## The sharp radius in the Bohr estimate of the K shell

The Bohr model gives an inner-shell electron one speed, one mass factor and one radius. A stationary quantum state has a distribution of radii instead. Replacing the sharp orbit by that distribution leaves the mass factor as it is, but reduces the fractional contraction of the mean radius to two thirds of the orbit value.

### Premises and the orbit result

One electron of rest mass $m$ moves around a fixed point nucleus of charge $Ze$. Its potential energy is

$$V(r)=-\frac{Z\alpha\hbar c}{r},\qquad \alpha=\frac{e^2}{4\pi\varepsilon_0\hbar c},\qquad a_0=\frac{\hbar}{mc\,\alpha}.$$

Other electrons are left out. Write $\zeta=Z\alpha$, so that $Z/a_0=\zeta mc/\hbar$.

On a circular orbit with speed $v$, the momentum is $p=\Gamma mv$ with $\Gamma=1/\sqrt{1-v^2/c^2}$. The Bohr rule and the force balance read

$$pr=n\hbar,\qquad \frac{pv}{r}=\frac{\zeta\hbar c}{r^2}.$$

The balance gives $pvr=\zeta\hbar c$. Dividing by the Bohr rule gives $v/c=\zeta/n$, and the rule then yields

$$r=\frac{n\hbar}{\Gamma mv}=\frac{n^2a_0}{Z}\sqrt{1-\frac{\zeta^2}{n^2}}.$$

For the K shell, $n=1$. With $s=\sqrt{1-\zeta^2}$,

$$\frac vc=\zeta,\qquad \Gamma=\frac1s,\qquad r_B=\frac{a_0}{Z}\,s.$$

The nonrelativistic reference is the limit $c\to\infty$ at fixed $\hbar$, $m$ and $e$. It keeps $a_0$ fixed and sends $\zeta$ to 0 and $s$ to 1. Relative to it, the orbit shrinks by the fraction

$$1-s=\frac{\zeta^2}{2}+\frac{\zeta^4}{8}+\dots$$

The mass increase $1/s-1$ starts with the same term, $\zeta^2/2$.

### Where the sharp radius enters

The same number $r$ stands in the Bohr rule and in the force balance. To see what the balance determines when $r$ is distributed, take the Dirac Hamiltonian

$$H=c\,\boldsymbol\alpha\cdot\mathbf p+\beta mc^2+V(r).$$

Here $\boldsymbol\alpha$ and $\beta$ are the Dirac matrices. In a bound stationary state the expectation value of $\mathbf r\cdot\mathbf p$ is constant in time, so

$$0=\frac{i}{\hbar}\langle[H,\mathbf r\cdot\mathbf p]\rangle=\langle c\,\boldsymbol\alpha\cdot\mathbf p\rangle-\left\langle r\frac{dV}{dr}\right\rangle .$$

Since $r\,dV/dr=\zeta\hbar c/r$, this becomes

$$\langle c\,\boldsymbol\alpha\cdot\mathbf p\rangle=\zeta\hbar c\left\langle\frac1r\right\rangle .$$

This is the counterpart of $pv=\zeta\hbar c/r$ on the orbit. It contains the mean inverse radius, and therefore the harmonic mean

$$r_H=\frac{1}{\langle 1/r\rangle}.$$

Reading the orbit radius as the mean distance $R=\langle r\rangle$ requires the further step $R=r_H$. The Cauchy–Schwarz inequality gives

$$1=\left\langle r^{1/2}r^{-1/2}\right\rangle^2\le\langle r\rangle\left\langle\frac1r\right\rangle,$$

with equality if and only if the distribution has a single radius. The sharp orbit is thus exactly the assumption that makes the two radii equal.

The first correction follows from an expansion about the mean. Put $r=R+\delta$ with $\langle\delta\rangle=0$ and $\langle\delta^2\rangle=\sigma^2$. Through second order in $\delta$,

$$\left\langle\frac1r\right\rangle=\frac1R\left(1+\frac{\sigma^2}{R^2}\right),\qquad r_H=R-\frac{\sigma^2}{R}.$$

The mean radius exceeds the harmonic mean by $\sigma^2/R$ to this order. The size of this term follows from the 1s state.

### The distribution that replaces the orbit

For the 1s state, let $G(r)/r$ and $F(r)/r$ be the large and small radial functions, normalised by $\int_0^\infty(G^2+F^2)\,dr=1$. The radial Dirac equations, in the sign convention with $\kappa=-1$ for this state, are

$$G'-\frac Gr=\frac{E-V+mc^2}{\hbar c}F,\qquad F'+\frac Fr=-\frac{E-V-mc^2}{\hbar c}G.$$

Try $G=Nr^{q}e^{-\lambda r}$ and $F=-bG$. The terms in $1/r$ give

$$1-q=b\zeta,\qquad b(1+q)=\zeta .$$

Their combination is $1-q^2=\zeta^2$, so $q=\pm s$. The density varies as $r^{2q}$ near the nucleus. For $\zeta<\sqrt3/2$ one has $2s>1$, and the negative root cannot be normalised. Hence $q=s$ and $b=\zeta/(1+s)$.

The constant terms give

$$\hbar c\lambda=b(E+mc^2),\qquad b\hbar c\lambda=mc^2-E .$$

Elimination of $\lambda$ gives $b^2=(mc^2-E)/(mc^2+E)$. Because $b^2=(1-s)/(1+s)$, the results are

$$E=s\,mc^2,\qquad \lambda=\frac{\zeta mc}{\hbar}=\frac{Z}{a_0}.$$

As $c\to\infty$, $b$ vanishes and $G$ becomes proportional to $re^{-Zr/a_0}$, the nonrelativistic 1s function. The radial probability density is

$$P(r)=\frac{(2Z/a_0)^{2s+1}}{\Gamma_E(2s+1)}\,r^{2s}e^{-2Zr/a_0},$$

where $\Gamma_E$ is Euler's gamma function.

The decay constant $2Z/a_0$ does not depend on $c$. Relativity enters the normalised density through the power $r^{2s}$. The ratio of the relativistic to the nonrelativistic density is proportional to $r^{-2(1-s)}$ and falls steadily from infinity to zero. The difference of the two normalised densities therefore changes sign once, from positive to negative. Its integral from 0 to any finite radius is positive, so relativity raises the probability inside every sphere around the nucleus.

### The first correction

The moments of $P$ are gamma-function integrals. The ones needed are

$$\left\langle\frac1r\right\rangle=\frac{Z}{a_0s},\qquad R=\frac{a_0}{2Z}(2s+1),\qquad \langle r^2\rangle=\frac{a_0^2}{4Z^2}(2s+1)(2s+2).$$

The first gives $r_H=sa_0/Z=r_B$: the Bohr radius is the harmonic mean radius of the Dirac state. Setting $P'(r)=0$ gives the most probable radius, which is also $sa_0/Z$.

The variance is $\sigma^2=(a_0/2Z)^2(2s+1)$, so

$$\frac{\sigma^2}{R}=\frac{a_0}{2Z},\qquad R=r_B+\frac{a_0}{2Z}.$$

For this density the second-order relation between $R$ and $r_H$ holds without a remainder. At fixed $Z$, the added term is the same as in the limit $c\to\infty$. Relativity shifts $R$ and $r_B$ by the same length, $-(1-s)a_0/Z$, but the nonrelativistic mean radius is $3a_0/(2Z)$ instead of $a_0/Z$. The fractional contraction of the mean radius is therefore

$$C_R=1-\frac{2s+1}{3}=\frac23(1-s)=\frac{\zeta^2}{3}+\frac{\zeta^4}{12}+\dots$$

Compared with the orbit value $C_B=1-s$, the correction is

$$C_R-C_B=-\frac{1-s}{3}=-\frac{\zeta^2}{6}+\dots$$

It appears at the same order as the contraction itself. The ratio $C_R/C_B=2/3$ is independent of $Z$ under the stated premises, so a smaller nuclear charge does not bring this ratio closer to 1.

The root-mean-square radius gives a further measure. Its ratio to the nonrelativistic value is $\sqrt{(2s+1)(s+1)/6}$, and its fractional contraction starts at $7\zeta^2/24$. The coefficient depends on which feature of the distribution is called the radius.

How much does each radius contract as the nuclear charge grows? The plot shows the fractional contraction of the orbit radius, the mean radius and the root-mean-square radius against $Z$, for one electron in the 1s state around a fixed point nucleus. All three contractions grow with $Z$, but the curve for the mean radius stays at two thirds of the height of the orbit curve, and the root-mean-square radius contracts least.

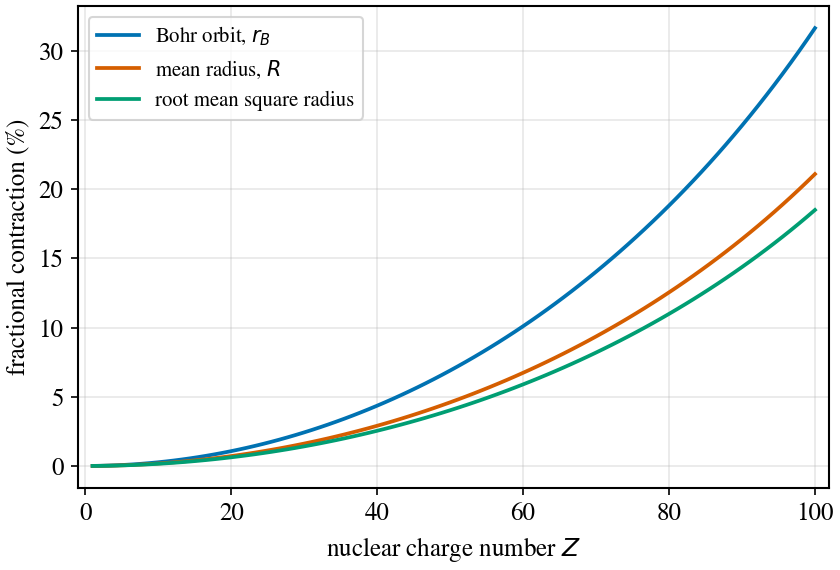

### Why the speed and the mass factor survive

The mean potential energy is $\langle V\rangle=-\zeta\hbar c\langle1/r\rangle=-\zeta^2mc^2/s$. With $E=s\,mc^2$,

$$\frac{\langle E-V\rangle}{mc^2}=s+\frac{\zeta^2}{s}=\frac1s .$$

On the orbit, $E-V=\Gamma mc^2$. The mean of $E-V$ thus reproduces the Bohr mass factor.

A speed can be defined from the same averages. On the orbit, $pv/(E-V)=v^2/c^2$. In the Dirac state the corresponding ratio is

$$\frac{\langle c\,\boldsymbol\alpha\cdot\mathbf p\rangle}{\langle E-V\rangle}=\frac{\zeta^2mc^2/s}{mc^2/s}=\zeta^2,$$

which again gives the speed $\zeta c$. Both quantities depend on the distribution through $\langle1/r\rangle$, the average that the sharp orbit reproduces. The mean radius does not have this property.

### Size for the K shell of copper

Take $Z=29$ and keep the one-electron model with a fixed point nucleus. The orbit speed is $v/c=0.212$ and the mass factor is 1.023, an increase of 2.32 %. The condition $\zeta<\sqrt3/2$ is met. The radii and their contractions are as follows.

| Radius | Limit $c\to\infty$ (pm) | Relativistic (pm) | Contraction (%) |
|---|---:|---:|---:|
| Bohr orbit, harmonic mean, most probable | 1.825 | 1.783 | 2.26 |
| Mean $\langle r\rangle$ | 2.737 | 2.696 | 1.51 |
| Root mean square | 3.161 | 3.119 | 1.32 |

Dropping the sharp radius adds $a_0/(2Z)=0.912$ pm to the radius, which is 51.2 % of $r_B$. The relativistic shift is the same for the orbit and the mean, 0.0413 pm inward. Divided by the larger mean radius, it gives a contraction of 1.51 % instead of 2.26 %. The correction to the contraction is $-0.755$ percentage points.

This correction can be compared with the next term of the orbit formula. The ratio of $\zeta^2/6$ to $\zeta^4/8$ is $4/(3\zeta^2)=29.8$. For the mean radius of this model, replacing the coefficient $1/2$ by $1/3$ therefore matters more than adding the fourth-order term of the sharp orbit.

The change in the distribution also appears as a probability. Inside the sphere of radius $a_0/Z$, the nonrelativistic state holds 32.3 % of the electron density and the Dirac state 33.4 %. The density moves inward while its exponential decay constant stays at $2Z/a_0$.